Question: How does a dislocation pile-up give the Hall–Petch law, and what is left of it in nickel when n gets close to 1?

I have n like edge dislocations pressed against a grain boundary. Where do they sit, what stress acts on the first one, and how does a yield stress linear in D^(−1/2) follow for grain size D? I would then like to apply the same model to electrodeposited nickel with grains so fine that hardly more than one dislocation fits in front of the boundary.

Answer

The derivation splits into six problems, each followed by its solution.

Conventions. The medium is infinite, elastically isotropic and linear, with shear modulus μ and Poisson ratio ν. The dislocations are straight, parallel edges with the same Burgers vector, of length b, on one slip plane. The barrier is at x = 0 and the pile-up occupies x ≥ 0. All stresses are shear stresses resolved on the slip plane along b. The lattice opposes glide with a friction stress τ₀, and τ > 0 denotes the applied stress minus τ₀. It pushes every dislocation towards the barrier.

On its own slip plane, an edge dislocation produces at distance x a shear stress of magnitude A/x, where

A = μb / (2π(1 − ν)).

Like dislocations repel. The barrier acts on the leading dislocation alone and holds it at x = 0.

PROBLEM 1. Where are the free dislocations?

One dislocation is locked at x = 0 and n − 1 are free, at x₁, …, xₙ₋₁. Show that the scaled positions z = 2τx/A are the zeros of Lₙ′(z), the derivative of the Laguerre polynomial Lₙ.

Solution. Dividing the force per length by b, the balance on free dislocation i is

A/xᵢ + Σ(j≠i) A/(xᵢ − xⱼ) = τ.

In the scaled positions this becomes

1/zᵢ + Σ(j≠i) 1/(zᵢ − zⱼ) = 1/2.

Let f(z) be the product of all factors (z − zⱼ). At a simple zero of f, the sum over j equals f″(zᵢ)/(2f′(zᵢ)). Multiplying the balance by 2zᵢf′(zᵢ) gives

zᵢf″(zᵢ) + (2 − zᵢ)f′(zᵢ) = 0.

The polynomial zf″ + (2 − z)f′ therefore vanishes at all n − 1 zeros of f. Its degree is at most n − 1 and its coefficient of zⁿ⁻¹ is −(n − 1), so it equals −(n − 1)f:

zf″ + (2 − z)f′ + (n − 1)f = 0.   (1)

Laguerre's equation is zLₙ″ + (1 − z)Lₙ′ + nLₙ = 0. Differentiating it once gives

zLₙ‴ + (2 − z)Lₙ″ + (n − 1)Lₙ′ = 0,

which is equation (1) for f = Lₙ′. A power series with coefficients cₖ solves (1) if (k + 1)(k + 2)cₖ₊₁ = (k − n + 1)cₖ. This fixes the polynomial solution up to a factor, so f is proportional to Lₙ′.

Since Lₙ has n distinct positive zeros, Rolle's theorem places n − 1 distinct positive zeros of Lₙ′ between them, one for each free dislocation. For n = 2 the zero is z = 2, or x = A/τ. For n = 3 the zeros are 3 − √3 and 3 + √3.

PROBLEM 2. What stress acts on the locked dislocation?

Find the total stress that presses the leading dislocation against the barrier.

Solution. At z = 0 equation (1) reads 2f′(0) + (n − 1)f(0) = 0. Because −f′(0)/f(0) is the sum of the inverse zeros,

Σ 1/zᵢ = (n − 1)/2.

The free dislocations push the leading one with the stress

A Σ 1/xᵢ = 2τ Σ 1/zᵢ = (n − 1)τ.

Adding τ itself gives

τ_tip = nτ.   (2)

The balance of the whole pile-up agrees: the mutual forces cancel in pairs, and the barrier has to carry the force τb per length of all n dislocations.

PROBLEM 3. How many dislocations fit into a length L?

For many dislocations, replace the discrete positions by a smooth density ρ(x) on 0 < x < L, which is integrable and vanishes at the free end x = L. Find ρ and n.

Solution. With P for the principal value, the force balance becomes

A · P∫₀ᴸ ρ(x′)/(x − x′) dx′ = τ.

Try ρ = K√((L − x)/x). Put x = L(1 + cos θ)/2 and x′ = L(1 + cos φ)/2, so that √((L − x′)/x′) = (1 − cos φ)/sin φ. The integral becomes

K · P∫₀^π (1 − cos φ)/(cos θ − cos φ) dφ.

Write the numerator as (1 − cos θ) + (cos θ − cos φ). The second part contributes π. The first part contains the integral of 1/(cos θ − cos φ), whose antiderivative in φ is

(1/sin θ) ln |sin((φ − θ)/2) / sin((φ + θ)/2)|.

It vanishes at φ = 0 and at φ = π, and its values at φ = θ − ε and φ = θ + ε become equal as ε → 0. The principal value of the first part is therefore zero. What remains is AKπ = τ, so K = τ/(πA) and

ρ(x) = (2(1 − ν)τ/(μb)) √((L − x)/x).

Other integrable solutions differ from this one by a multiple of 1/√(x(L − x)), which the condition at x = L excludes. Since the integral of √((L − x)/x) from 0 to L is πL/2,

n = (1/2)τL/A = π(1 − ν)τL/(μb).   (3)

PROBLEM 4. How does the yield stress depend on grain size?

A source at the centre of a grain of size D sends dislocations to the boundary, so L = D/2. The field of the dislocations of opposite sign, which leave the source the other way, is left out. Slip passes the boundary when the stress on the leading dislocation reaches τ_c. Find the applied yield stress τ_y.

Solution. Equations (2) and (3) with L = D/2 give

τ_c = nτ = (1/4)τ²D/A, so τ = 2√(Aτ_c/D).

Inserting A and adding the friction stress gives the Hall–Petch law

τ_y = τ₀ + k D^(−1/2), with k = √(2μbτ_c/(π(1 − ν))).   (4)

The number of dislocations at yield is n = τ_c/τ = (1/2)√(Dτ_c/A). It falls to 1 at the grain size

D₁ = 2μb/(π(1 − ν)τ_c),   (5)

where τ = τ_c. Equation (4) rests on the smooth density of Problem 3, so small n calls for the discrete positions.

PROBLEM 5. What replaces the law when n is a small integer?

Keep the premises of Problem 4, but use the positions of Problem 1. The source supplies a further dislocation whenever the pile-up, including the new one, fits into D/2. Find τ at yield for small grains.

Solution. Let zₙ be the largest zero of Lₙ′, and set z₁ = 0 because a single dislocation sits at the barrier. The outermost dislocation is at Azₙ/(2τ), so n dislocations fit if τ ≥ Azₙ/D. By equation (2) they break through if τ ≥ τ_c/n. The yield condition is met at the lowest τ for which some n satisfies both:

τ = minimum over n of max(τ_c/n, Azₙ/D).   (6)

The polynomials Lₙ′ are orthogonal on z > 0 with weight z e^(−z), so their zeros interlace and zₙ grows with n. The first values are z₂ = 2, z₃ = 3 + √3, z₄ = 7.76 and z₅ = 11.0. With D₁ from equation (5), that is A = τ_c D₁/4, three ranges follow.

(a) D ≤ D₁/2. Two dislocations would need τ ≥ Az₂/D ≥ τ_c, and more would need a higher stress still. One dislocation has to break through unaided: τ = τ_c.

(b) D₁/2 ≤ D ≤ D₁. Two dislocations break through as soon as they fit: τ = Az₂/D = τ_c D₁/(2D).

(c) D₁ ≤ D ≤ (3 + √3)D₁/2. Two dislocations fit before they can break through, and three need at least τ_c/2 to fit: τ = τ_c/2.

At D = D₁ equation (6) thus gives half the τ of the smooth density. The reason is the length of the pile-up. Equation (3) places its end at z = 4n, which is 20 for n = 5, while the outermost of five dislocations is at z₅ = 11.0. The discrete pile-up is shorter, so five dislocations fit at a lower stress.

PROBLEM 6. What does the model give for fine-grained nickel?

Treat electrodeposited nickel as a polycrystal of randomly oriented grains. Compare equations (4) and (6) for grain sizes of 200, 50, 15 and 5 nm.

Solution. The room-temperature elastic constants listed by D. N. Blaschke are C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa. For the isotropic medium take μ as the mean of the Voigt and Reuss values (Hill's average):

μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 93.2 GPa
μ_R = 5(C₁₁ − C₁₂)C₄₄/(4C₄₄ + 3(C₁₁ − C₁₂)) = 74.5 GPa
μ = (μ_V + μ_R)/2 = 83.9 GPa

With the bulk modulus B = (C₁₁ + 2C₁₂)/3 = 186 GPa, the Poisson ratio is

ν = (3B − 2μ)/(2(3B + μ)) = 0.304.

Three parameters are assumed: b = 0.25 nm, a boundary strength τ_c = 1 GPa and a friction stress τ₀ = 20 MPa. The results below therefore belong to this model of nickel. They are

A = 4.79 N/m
k = 0.138 MPa·√m
D₁ = 19.2 nm

For each grain size, the first entry uses the smooth density, equation (4), and the second the discrete pile-up, equation (6).

D = 200 nm
  smooth: n = 3.23, τ_y = 0.330 GPa
  discrete: n = 4, τ_y = 0.270 GPa

D = 50 nm
  smooth: n = 1.61, τ_y = 0.639 GPa
  discrete: n = 3, τ_y = 0.474 GPa

D = 15 nm
  smooth: n = 0.884, τ_y = 1.15 GPa
  discrete: n = 2, τ_y = 0.659 GPa

D = 5 nm
  smooth: n = 0.511, τ_y = 1.98 GPa
  discrete: n = 1, τ_y = 1.02 GPa

At all four sizes the discrete pile-up yields at the lower stress. At the two smallest sizes the smooth density gives n < 1, which describes no pile-up, and equation (4) goes on rising as D shrinks. The discrete model stops rising at D₁/2 = 9.59 nm. Below that size a single dislocation has to cross the boundary without help from others, and the yield stress stays at τ₀ + τ_c = 1.02 GPa.

The smooth density of equation (4) is compared with the discrete pile-up of equation (6) in the plot of τ_y against D, with b = 0.25 nm, τ_c = 1 GPa and τ₀ = 20 MPa held fixed. The discrete curve lies below the smooth one over the whole range and rises towards small D in steps, with a flat stretch wherever the next dislocation does not yet fit. To the left of D₁/2 it stays level, while the smooth curve keeps climbing.

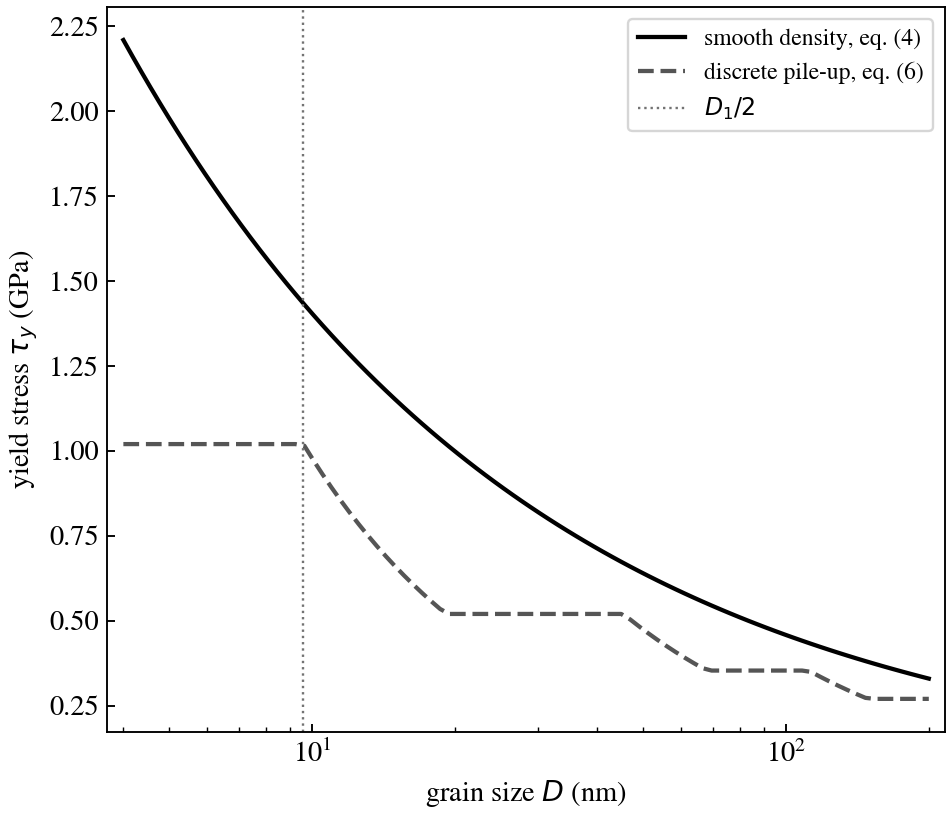

Both the limiting size and the limiting stress follow from the boundary strength. Doubling τ_c halves D₁ and doubles the plateau of τ_y − τ₀.